# Thermal limit on the drive swing of a graphene absorber

A gated graphene sheet passes from 9/10 to 1/10 of its unblocked interband absorption when its Fermi level rises by $4\ln 3\,k_BT$. On a gate of capacitance $C$ per area, the voltage across the dielectric must then change by

$$\Delta V_{\rm ox}=\frac{4\ln 3\;e\,\omega\,k_BT}{\pi\hbar v^2C},\tag{1}$$

where $\omega$ is the angular frequency of the light, $v$ the Fermi velocity and $e$ the elementary charge. The comments below supply the steps to (1) and then answer one question: when a single condition is changed, which way does the swing move, and how far?

## Comments on the result

**The setting and its premises.** The sheet lies on a silicon guide, separated from it by $d$ = 10 nm of alumina. The vacuum wavelength is 1550 nm and $T$ = 300 K. We assume a relative permittivity $\varepsilon$ = 9 for the oxide and $v$ = 1.0 × 10⁶ m/s, so the numerical results belong to this model. Its premises are these:

- The electrons are independent, with energies $\pm\hbar vk$ and fourfold degeneracy. The Fermi level $\mu$ is measured from the Dirac point.
- The light is weak and the drive slow, so the occupation is the Fermi function $f(E)=1/(1+e^{(E-\mu)/k_BT})$.
- Absorption comes from vertical interband transitions; intraband absorption is left out. The sheet acts in first order on a fixed guided mode, so the modal absorption coefficient is proportional to the real part of the sheet conductivity $\sigma$.
- The silicon is a lossless guide and an ideal gate electrode, with no voltage drop inside it. The photon energy, 0.800 eV, lies below its band gap of 1.12 eV (compiled value, Wing 2021).
- The oxide has no traps, and $C=\varepsilon\varepsilon_0/d$.

**What is being blocked.** A photon lifts an electron from $-E_0$ to $+E_0$, where $E_0=\hbar\omega/2$. The squared interband velocity matrix element is $v^2\sin^2\theta$, with $\theta$ the angle between the wavevector and the in-plane optical field. The golden rule gives

$$\mathrm{Re}\,\sigma=\frac{4\pi e^2}{\omega}\,A\int\frac{d^2k}{(2\pi)^2}\,v^2\sin^2\theta\;\delta(\hbar\omega-2\hbar vk)=\frac{e^2}{4\hbar}\,A .$$

The $v^2$ of the matrix element cancels the $1/v^2$ of the joint density of states. The gate acts through the occupation difference $A=f(-E_0)-f(E_0)$, which is the absorption relative to its unblocked value:

$$A=\frac{1}{1+e^{(\mu-E_0)/k_BT}}-\frac{1}{1+e^{(\mu+E_0)/k_BT}}=\frac{\sinh(E_0/k_BT)}{\cosh(E_0/k_BT)+\cosh(\mu/k_BT)}.\tag{2}$$

It is even in $\mu$, so electrons and holes block equally. We take $\mu>0$ and $E_0\gg k_BT$; here $E_0/k_BT$ = 15.5.

**Where $4\ln 3$ comes from.** Keep the first fraction in (2), which we call the thermal step. It equals 9/10 when the exponential is 1/9, and 1/10 when the exponential is 9. The ends of this window and its width are therefore

$$\mu_\mp=E_0\mp k_BT\ln 9,\qquad \Delta\mu=4\ln 3\,k_BT .\tag{3}$$

The width is 114 meV. Throughout the window the dropped fraction is smaller than $9e^{-2E_0/k_BT}$, which is 3.3 × 10⁻¹³.

**Why this is a limit.** Take any window of width $\Delta\mu$ centred at $\mu_c$. The thermal step falls across it by the contrast

$$D=\frac{\sinh(\Delta\mu/2k_BT)}{\cosh(\Delta\mu/2k_BT)+\cosh[(\mu_c-E_0)/k_BT]}\le\tanh\frac{\Delta\mu}{4k_BT},\tag{4}$$

with equality at $\mu_c=E_0$. A contrast of 4/5 thus needs $\Delta\mu\ge4k_BT\,\mathrm{artanh}(4/5)=4\ln3\,k_BT$, wherever the window is placed.

**Why the zero-temperature density gives the right charge.** The density of states is $2|E|/\pi\hbar^2v^2$. Put $\eta=\mu/k_BT$ and $F(\eta)=\int_0^\infty y\,dy/(1+e^{y-\eta})$. The density of electrons minus holes is

$$n=\frac{2(k_BT)^2}{\pi\hbar^2v^2}\,[F(\eta)-F(-\eta)]=\frac{\mu^2+\pi^2(k_BT)^2/3-4(k_BT)^2F(-\eta)}{\pi\hbar^2v^2},\tag{5}$$

where the second form uses the reflection identity $F(\eta)+F(-\eta)=\eta^2/2+\pi^2/6$. The term $\pi^2(k_BT)^2/3$ is the same at both ends of the window and cancels from the difference. For a window symmetric about $E_0$, $\mu_+^2-\mu_-^2=2E_0\Delta\mu$ with no linearisation, so

$$\Delta n=\frac{\omega\,\Delta\mu}{\pi\hbar v^2}.$$

This is 6.68 × 10¹² cm⁻² for the window (3). The term in $F(-\eta)$ has been dropped. Since $0<F(-\eta)<e^{-\eta}$, its relative effect on $\Delta n$ is below $9k_BT\,e^{-E_0/k_BT}/(2E_0\ln3)$, which is 5.1 × 10⁻⁸.

**What the terminal voltage pays for.** The source sets a difference of electrochemical potentials. It supplies both the electrostatic drop across the oxide and the shift of the Fermi level relative to the Dirac point:

$$V-V_0=\frac{en}{C}+\frac{\mu}{e}.\tag{6}$$

Here $V$ is the voltage of the silicon relative to the sheet, and $V_0$ its value when the sheet is neutral. For a symmetric window,

$$\Delta V=\frac{\Delta\mu}{e}\,(1+r),\qquad r=\frac{C_q}{C},\qquad C_q=\frac{e^2\omega}{\pi\hbar v^2},\tag{7}$$

where $C_q$ is the quantum capacitance $e^2\,dn/d\mu$ at $\mu=E_0$. With (3), the part proportional to $r$ is (1). Equation (1) therefore describes the whole swing under the condition $C\ll C_q$.

In the setting, $C$ = 0.00797 F/m² and $C_q$ = 0.0942 F/m², so $r$ = 11.8. The oxide takes 1.34 V and the Fermi-level shift 0.114 V, for a total $\Delta V$ = 1.46 V.

**Swing and bias are different quantities.** The voltage at half absorption follows from (5) and (6) at $\mu=E_0$, again without the term in $F(-\eta)$:

$$V_{1/2}-V_0=\frac{e\,[E_0^2+\pi^2(k_BT)^2/3]}{\pi\hbar^2v^2C}+\frac{E_0}{e}.\tag{8}$$

It is 2.80 V in the setting.

## Comments on the response

**A rule for predicting.** Let $w=r/(1+r)$ be the oxide's share of the swing; here $w$ = 0.922. Since $r\propto\omega d/\varepsilon v^2$, small changes obey

$$\frac{\delta(\Delta V)}{\Delta V}=\frac{\delta T}{T}+w\left(\frac{\delta\omega}{\omega}+\frac{\delta d}{d}-\frac{\delta\varepsilon}{\varepsilon}-2\,\frac{\delta v}{v}\right).$$

A finite change that multiplies $r$ by $x$ at fixed temperature gives the new swing $\Delta V'$ through

$$\frac{\Delta V'}{\Delta V}=1+w\,(x-1).\tag{9}$$

To check such predictions, we invert (2) with both of its terms kept,

$$\mu=k_BT\,\mathrm{arcosh}\left[\frac{\sinh(E_0/k_BT)}{A}-\cosh\frac{E_0}{k_BT}\right],$$

and insert the two ends of the window into the complete (5) and into (6). Each change below starts from the original setting.

**The sheet is warmed to 400 K.** *Reasoning.* Hold $v$, $\varepsilon$ and $V_0$ fixed. The window widens in proportion to $T$ while its centre stays at $E_0$, so $r$ is unchanged. Both parts of the swing grow by the factor 1.333. The bias (8) rises through its $T^2$ term.

*Calculation.* The swing becomes 1.94 V, a factor 1.333. The bias rises by 25.3 mV, less than a tenth of the increase in swing. If the drive keeps its old swing, applied symmetrically in $\mu$ about $E_0$, then (4) gives a contrast of $\tanh[(T/T')\ln3]$ at the new temperature $T'$. This is 0.677, down from 4/5.

**The wavelength is shortened to 1310 nm.** *Reasoning.* The photon energy, 0.946 eV, is still below the silicon gap. The window keeps its width but moves up the Dirac cone, where the density of states is larger. More charge is needed to cross it, so the swing rises. With $x$ = 1.183, equation (9) predicts a factor 1.169. The bias should rise by a larger factor, because it pays for filling all states up to $E_0$, and their number grows as $\omega^2$.

*Calculation.* The swing becomes 1.70 V, a factor 1.169. The bias $V_{1/2}-V_0$ becomes 3.81 V, a factor 1.36.

**The oxide is thinned to 5 nm.** *Reasoning.* The charge $e\Delta n$ does not depend on the oxide. Doubling $C$ halves the voltage needed to deliver it and leaves $\Delta\mu/e$ alone. The swing falls by the factor $1-w/2$ = 0.539, whereas (1) alone would give 1/2. Doubling $\varepsilon$ does the same, since both act through $C$.

*Calculation.* The swing becomes 0.785 V, a factor 0.539. In the model the two parts of (7) become equal at $d=\varepsilon\varepsilon_0/C_q$ = 0.846 nm. No increase of $C$ brings the swing below $4\ln3\,k_BT/e$ = 114 mV, although (1) tends to zero.

The oxide thickness $d$ is varied in the figure, which compares the whole swing (7) with its oxide part (1) at $T$ = 300 K, a wavelength of 1550 nm, $\varepsilon$ = 9 and $v$ = 1.0 × 10⁶ m/s. For a thick oxide the swing is nearly proportional to $d$, and (1) accounts for most of it. Below 0.846 nm, where the model's $C$ exceeds $C_q$, the Fermi-level shift is the larger part and the swing levels off toward 0.114 V.

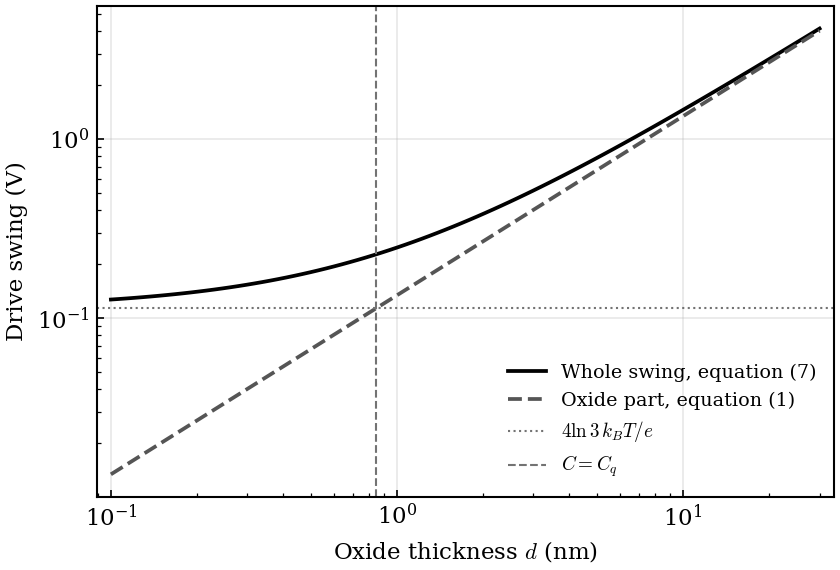

**The Fermi velocity is raised by a tenth.** *Reasoning.* Take an assumed $v$ = 1.1 × 10⁶ m/s. Neither the unblocked conductivity $e^2/4\hbar$ nor the window contains $v$, so the absorption as a function of $\mu$ is unchanged. A steeper cone holds fewer states in the window, so the swing falls. The rule for small changes gives a factor 0.816, and (9) with $x$ = 0.826 gives 0.840.

*Calculation.* The swing becomes 1.22 V, a factor 0.840.

**A second graphene sheet replaces the silicon as gate.** *Reasoning.* Let the same oxide lie between two identical sheets, both neutral at $V_0$. They carry opposite charges and have Fermi levels $\mu$ and $-\mu$. Because (2) is even, they bleach together. The oxide drop is unchanged, but the source now shifts two Fermi levels, so the last term of (6) becomes $2\mu/e$. The swing rises to $(\Delta\mu/e)(2+r)$, by the factor $2-w$ = 1.078.

*Calculation.* The swing becomes 1.57 V, a factor 1.078.

**Fixed charge is added.** *Reasoning.* Place a uniform positive charge $eN_f$ per area at the interface between sheet and oxide. Neutrality leaves $e(n-N_f)$ on the gate, so $n$ in (6) is replaced by $n-N_f$. Both ends of the window move by $-eN_f/C$, and the swing does not change.

*Calculation.* For an assumed $N_f$ = 1.0 × 10¹² cm⁻², the bias falls by 0.201 V and the swing stays at 1.46 V.

**The transition is broadened.** *Reasoning.* Let the threshold be displaced from $E_0$ by $u$, with an even, non-negative, normalised weight $g(u)$, and keep the relation (5) between $n$ and $\mu$. The thermal step is replaced by

$$\bar A(\mu)=\int\frac{g(u)\,du}{1+e^{(\mu-E_0-u)/k_BT}}.$$

Each displaced step obeys the bound (4), so their average does too. No such broadening can narrow the window. Because $g$ is even, the points where $\bar A$ is 9/10 and 1/10 remain symmetric about $E_0$. Equation (7) then applies, and the thermal swing is a lower bound on the broadened one.

For the size, regard $-dA/d\mu$ of the thermal step as a distribution, whose variance is $\pi^2(k_BT)^2/3$. Variances add under convolution. If the shape of the step were preserved, a weight of standard deviation $s$ would multiply the swing by $\sqrt{1+3s^2/(\pi k_BT)^2}$. For an assumed Gaussian with $s$ = 30 meV this estimate is 1.19.

*Calculation.* Solving the integral for the two ends gives a window of 138 meV and a swing of 1.77 V, a factor 1.22. The difference from the estimate reflects the change of shape.

**The absorber is made twice as long.** *Reasoning.* The length does not appear in (7), so the swing between $A$ = 9/10 and 1/10 stays the same. The loss in decibels is $\Lambda A$, where the unblocked loss $\Lambda$ is proportional to the length. The extinction ratio $\Lambda D$ therefore doubles.

If the extinction ratio is held fixed instead, $D$ can fall from 4/5 to 2/5. For a symmetric window, (4) and (7) give

$$\Delta V=\frac{4k_BT}{e}\,(1+r)\,\mathrm{artanh}\,D .$$

Since artanh vanishes at zero and is convex for positive arguments, the swing falls to less than half. The predicted factor is $\mathrm{artanh}(2/5)/\mathrm{artanh}(4/5)$ = 0.386.

*Calculation.* With an assumed $\Lambda$ = 5 dB for the original length, the extinction ratio is 4.0 dB. The doubled absorber reaches it between $A$ = 7/10 and 3/10 with a swing of 0.561 V, a factor 0.386. The loss in its transmitting state, $\Lambda(1-D)/2$, rises from 0.5 dB to 3.0 dB. For a window symmetric about $E_0$, the swing at given $T$ and $r$ is thus fixed by the contrast $D$. With the window kept symmetric, a longer absorber reaches a given extinction ratio with less swing at the cost of more insertion loss.